Critical coupling of a resonant sub-bandgap detector

A single-mode ring waveguide stands beside one bus waveguide. Light enters the bus at one end, and whatever the ring does not absorb or scatter leaves at the other: this is the all-pass arrangement. The photon energy lies below the band gap of the ring material, and implantation has created states in the gap that absorb such photons and release carriers.

Conventions. Fields vary as exp(−iωt). Three rates describe the loss of stored energy U: g_c to the bus, g_d to useful absorption by the implanted states, and g_s to all other loss, namely scattering, bending and absorption that yields no photocurrent. Each is an energy rate, so a loss g acting alone gives U ∝ exp(−gt) and a field amplitude ∝ exp(−gt/2). The intrinsic rate is g_i = g_d + g_s and the total rate is Γ = g_c + g_i. All three rates are positive and independent of U. Light circulates in one direction, and one resonance is considered. The internal efficiency η is the usefully absorbed power divided by the power P in the bus just before the ring.

Problem 1. From absorption coefficients to rates

The ring guide has the power absorption coefficient α_d for useful absorption and α_s for other loss, both uniform around the ring, and the group velocity v_g. The bus is removed. (a) Find g_d and g_s. (b) A pulse of energy U₀ circulates in the ring. What fraction of it is finally absorbed usefully?

Solution. (a) In a time dt the pulse travels dz = v_g dt. Over that distance it loses the fraction α_d dz to useful absorption and α_s dz to other loss. Hence

dU/dt = −v_g (α_d + α_s) U,

and the two rates are

g_d = v_g α_d,  g_s = v_g α_s.

(b) The energy obeys U = U₀ exp(−g_i t), and useful absorption takes the power g_d U. The fraction is

(1/U₀) ∫₀^∞ g_d U dt = g_d/(g_d + g_s) = α_d/(α_d + α_s).

The group velocity cancels. This fraction is the useful share of the intrinsic loss. The next question is how much of the bus power can be brought into that loss.

Problem 2. The driven ring

Let A be the mode amplitude with |A|² = U, and let s_in and s_out be the bus amplitudes before and after the ring, with |s|² equal to power. Take the coupler to be lossless, with coupling constants independent of frequency across the resonance at ω₀, and write

dA/dt = −(iω₀ + Γ/2) A + iμ s_in,
s_out = s_in + iν A,

with μ and ν real and positive. (a) Use energy conservation to find μ and ν. (b) Find η for a steady input at the frequency ω = ω₀ + Δ. (c) Find the transmitted fraction and check the power balance.

Solution. (a) Energy conservation must hold for a ring without intrinsic loss, where Γ = g_c. The first equation then gives

dU/dt = 2 Re(A* dA/dt) = −g_c U − 2μ Im(A* s_in).

The second gives the net power delivered by the bus,

|s_in|² − |s_out|² = −ν² U − 2ν Im(A* s_in).

The two sides agree for every A and s_in if ν² = g_c and μ = ν. Therefore μ = ν = √g_c. The same rate that empties the ring into the bus also sets how strongly the bus drives the ring.

(b) With intrinsic loss restored, a steady amplitude A ∝ exp(−iωt) satisfies

(Γ/2 − iΔ) A = i√g_c s_in.

The stored energy is therefore

U = g_c P/(Δ² + Γ²/4).

Useful absorption takes g_d U, so

η(Δ) = g_c g_d/(Δ² + Γ²/4).

This is a Lorentzian. It falls to half its peak at Δ = ±Γ/2, so its full width at half maximum is Γ in angular frequency.

(c) Inserting A in the second equation gives

s_out/s_in = 1 − g_c/(Γ/2 − iΔ) = [(g_i − g_c)/2 − iΔ]/(Γ/2 − iΔ).

Since (Γ/2)² − [(g_i − g_c)/2]² = g_c g_i, the missing power is

1 − |s_out/s_in|² = g_c g_i/(Δ² + Γ²/4).

This equals g_i U/P, the total intrinsic loss, and the power balance closes.

Problem 3. The best coupler for a given ring

(a) Write the peak efficiency η₀ = η(0). (b) With g_d and g_s fixed, find the coupling rate that maximises η₀, and the maximum. (c) A pulse stored in the ring with the bus present loses the fraction g_d/Γ to useful absorption. Explain why the steady efficiency at the optimum is twice this fraction.

Solution. (a) Setting Δ = 0 gives

η₀ = 4 g_c g_d/(g_c + g_d + g_s)².

(b) The denominator can be split as

(g_c + g_i)² = 4 g_c g_i + (g_c − g_i)².

Solving this for 4 g_c g_i and inserting it in η₀ gives

η₀ = (g_d/g_i) { 1 − [(g_c − g_i)/(g_c + g_i)]² }.

The square is never negative, and it vanishes at g_c = g_i and nowhere else. The maximum is therefore global:

g_c = g_d + g_s,  η_max = g_d/(g_d + g_s).

The expression has a direct reading. By Problem 2(c), the square is the transmitted fraction on resonance. The curly bracket is thus the fraction of bus power that the ring takes up, and the prefactor is the useful share from Problem 1. Coupling governs the first factor and leaves the second untouched. At the optimum the transmitted power is zero, and this condition is called critical coupling.

(c) At critical coupling Γ = 2g_i, so a stored pulse gives the fraction g_d/(2g_i) to useful absorption and loses half its energy to the bus. Under steady drive the ring still emits into the bus, with the amplitude

i√g_c A = −(2g_c/Γ) s_in = −s_in.

This cancels the directly transmitted wave. No power leaves along the bus, and all of P goes into intrinsic loss. The factor of two comes from interference, which is absent when the input is off.

Problem 4. Coupling errors and a different optimum

(a) The ratio r = g_c/g_i differs from 1. Within what range of r does η₀ stay at or above (1 − p) η_max, where 0 < p < 1? Evaluate it for p = 0.1. (b) A designer sets g_c = g_d and ignores g_s. What fraction of η_max is lost? (c) Now the coupler is fixed and g_d can be changed, with g_s constant. Find the best g_d, the efficiency there and the transmitted fraction.

Solution. (a) The result of Problem 3 gives

η₀/η_max = 1 − [(r − 1)/(r + 1)]² = 4r/(1 + r)².

The requirement is |r − 1|/(r + 1) ≤ √p, which means

(1 − √p)/(1 + √p) ≤ r ≤ (1 + √p)/(1 − √p).

For p = 0.1 the range runs from 0.519 to 1.92. The limits are reciprocals of each other, because 4r/(1 + r)² is unchanged when r is replaced by 1/r. Coupling too strong by a given factor costs as much as coupling too weak by that factor.

(b) With g_c = g_d the difference g_c − g_i is −g_s, and the lost fraction is

[g_s/(2g_d + g_s)]².

It is second order in g_s/g_d when that ratio is small, as expected near a maximum.

(c) Let b = g_c + g_s. The same splitting of the square, now with g_d and b, gives

η₀ = (g_c/b) { 1 − [(g_d − b)/(g_d + b)]² }.

The best absorption rate and the efficiency there are

g_d = g_c + g_s,  η₀ = g_c/(g_c + g_s).

This point is not critically coupled. There g_i − g_c = 2g_s and Γ = 2g_d, so the bus transmits the fraction (g_s/g_d)². Increasing g_d beyond the critically coupled value g_c − g_s, where that value is positive, at first improves the useful share by more than it reduces the uptake. A dark bus output is thus the sign of the best coupler for a given ring, but not of the best absorber for a given coupler.

Does the best absorber for a fixed coupler leave the bus dark? The plot shows the efficiency η₀ and the transmitted fraction, both on resonance, against g_d/g_c with g_s held at g_c/2. The transmitted fraction vanishes at g_d = g_c/2, but the efficiency keeps rising up to g_d = 3g_c/2, where some light again leaves along the bus.

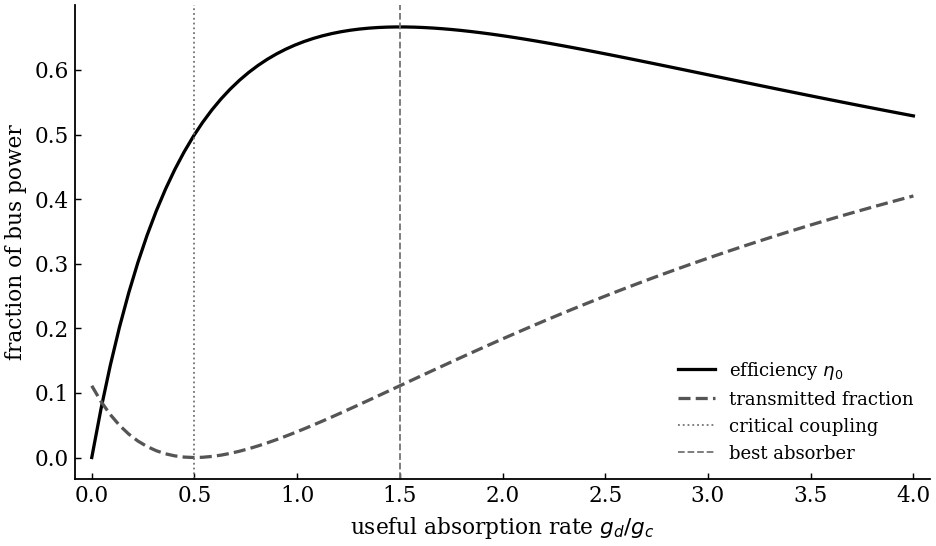

Problem 5. From a coupling rate to a coupler

A designer specifies the power fraction κ² that crosses the coupler in one passage. Let t be the amplitude that stays in its own guide, with t² + κ² = 1 and 0 < t < 1, and let the crossing amplitude be iκ. The ring has circumference L, the total absorption coefficient is α_i = α_d + α_s, and the coupler is short compared with L. (a) Find η on resonance by following the light lap by lap. (b) Find the best κ². (c) Recover the rate formula.

Solution. (a) One lap multiplies the field by ρ = exp(−α_i L/2). On resonance the lap phase is a multiple of 2π, so successive contributions add in phase. Just after the coupler the ring field is

B = iκ s_in (1 + tρ + t²ρ² + …) = iκ s_in/(1 − tρ).

During each lap the circulating power |B|² gives up the useful fraction

∫₀^L α_d exp(−α_i z) dz = (α_d/α_i)(1 − ρ²).

The efficiency is therefore

η₀ = (α_d/α_i) (1 − t²)(1 − ρ²)/(1 − tρ)².

(b) The denominator splits as before:

(1 − tρ)² = (1 − t²)(1 − ρ²) + (t − ρ)².

The last fraction in η₀ is thus at most 1, and it reaches 1 at t = ρ. The best coupler obeys

κ² = 1 − exp(−α_i L),  η_max = α_d/(α_d + α_s).

The power fraction crossing the coupler equals the fraction lost in one lap. This holds for any loss per lap under the stated premises.

(c) Let T = L/v_g be the lap time. With the input off, the coupler leaves the fraction t² of the energy in the ring at each lap, so g_c is defined by t² = exp(−g_c T). Likewise ρ² = exp(−g_i T). As g_c T and g_i T tend to zero,

1 − t² → g_c T,  1 − ρ² → g_i T,  1 − tρ → (g_c + g_i) T/2,

where each arrow gives the leading term. The lap formula then becomes 4 g_c g_d/(g_c + g_i)². The condition t = ρ is the same as g_c = g_i, even before this limit is taken.

Problem 6. A boron-implanted ring at 1900 nm

A model boron-implanted semiconductor ring has an assumed band gap of 1.1 eV, an assumed group index of 4 and an assumed radius of 20 µm. The assumed coefficients are α_d = 2 cm⁻¹ for absorption by the implanted states and α_s = 0.5 cm⁻¹ for other loss, including absorption by free carriers. Each usefully absorbed photon sends on average an assumed 0.5 elementary charges through the external circuit. A resonance is tuned to the vacuum wavelength 1900 nm, and the bus carries 10 µW.

(a) Check that the photon energy lies below the gap, and find the rates. (b) Design the coupler and find the efficiency, the loaded quality factor and the photocurrent. (c) Compare with one passage through a straight implanted guide of length L. (d) The laser wavelength is 0.02 nm too long. What efficiency remains? (e) The coupler is instead made with κ² = 0.06. Find the efficiency, and the value of α_d that would suit this coupler best at unchanged α_s.

Solution. (a) The photon energy is hc/λ = 0.653 eV, which is below the assumed gap. With v_g = c/n_g, where c is the speed of light in vacuum and n_g the group index, Problem 1 gives

g_d = 1.50 × 10¹⁰ s⁻¹,
g_s = 3.75 × 10⁹ s⁻¹,
g_i = 1.87 × 10¹⁰ s⁻¹.

(b) Critical coupling requires g_c = g_i. The circumference is L = 126 µm, and Problem 5 gives the crossing fraction

κ² = 1 − exp(−α_i L) = 0.0309.

The peak internal efficiency is

η_max = α_d/(α_d + α_s) = 0.800.

The remaining fraction, 0.200, goes into other loss, and no change of the coupler can recover it. The loaded quality factor, defined as ω₀U divided by the total power lost from the ring when the input is off, is

Q = ω₀/Γ = ω₀/(2g_i) = 2.65 × 10⁴.

If χ denotes the charge number per usefully absorbed photon and q the elementary charge, the responsivity referred to bus power is

χ q λ η_max/(hc) = 0.613 A/W.

The photocurrent is 6.13 µA.

(c) One passage through the straight guide gives the useful fraction

(α_d/α_i)[1 − exp(−α_i L)] = η_max κ² = 0.0247.

The critically coupled ring therefore improves on it by the factor 1/κ² = 32.3. The useful share is the same in both cases. The gain comes from the in-phase addition of the fields from successive laps: at t = ρ the ring field of Problem 5(a) gives the circulating power |B|² = κ²P/(1 − t²)² = P/κ² just after the coupler, whereas the straight guide starts with P.

(d) The detuning is

Δ = 2πc [1/(λ + δλ) − 1/λ] = −1.04 × 10¹⁰ s⁻¹,

where δλ is the wavelength error. With Γ = 2g_i, the Lorentzian of Problem 2 gives

η(Δ)/η_max = 1/[1 + (2Δ/Γ)²] = 0.763.

The efficiency drops to 0.611. A heater that moves the resonance onto the laser line restores η_max, provided that it leaves the rates unchanged.

(e) This κ² exceeds the critical value, so the ring is overcoupled. By Problem 5(c) the coupler corresponds to g_c = v_g α_c with

α_c = −ln(1 − κ²)/L = 4.92 cm⁻¹.

The rate formula gives

η₀ = 4 α_c α_d/(α_c + α_d + α_s)² = 0.715.

For this fixed coupler, Problem 4(c) gives the best useful absorption as

α_d = α_c + α_s = 5.42 cm⁻¹,

with the efficiency α_c/(α_c + α_s) = 0.908. If the coupler can then be redesigned as well, critical coupling at this larger α_d gives α_d/(α_d + α_s) = 0.916. The order of design follows: first raise the useful share α_d/(α_d + α_s), then match the coupler to the total intrinsic loss.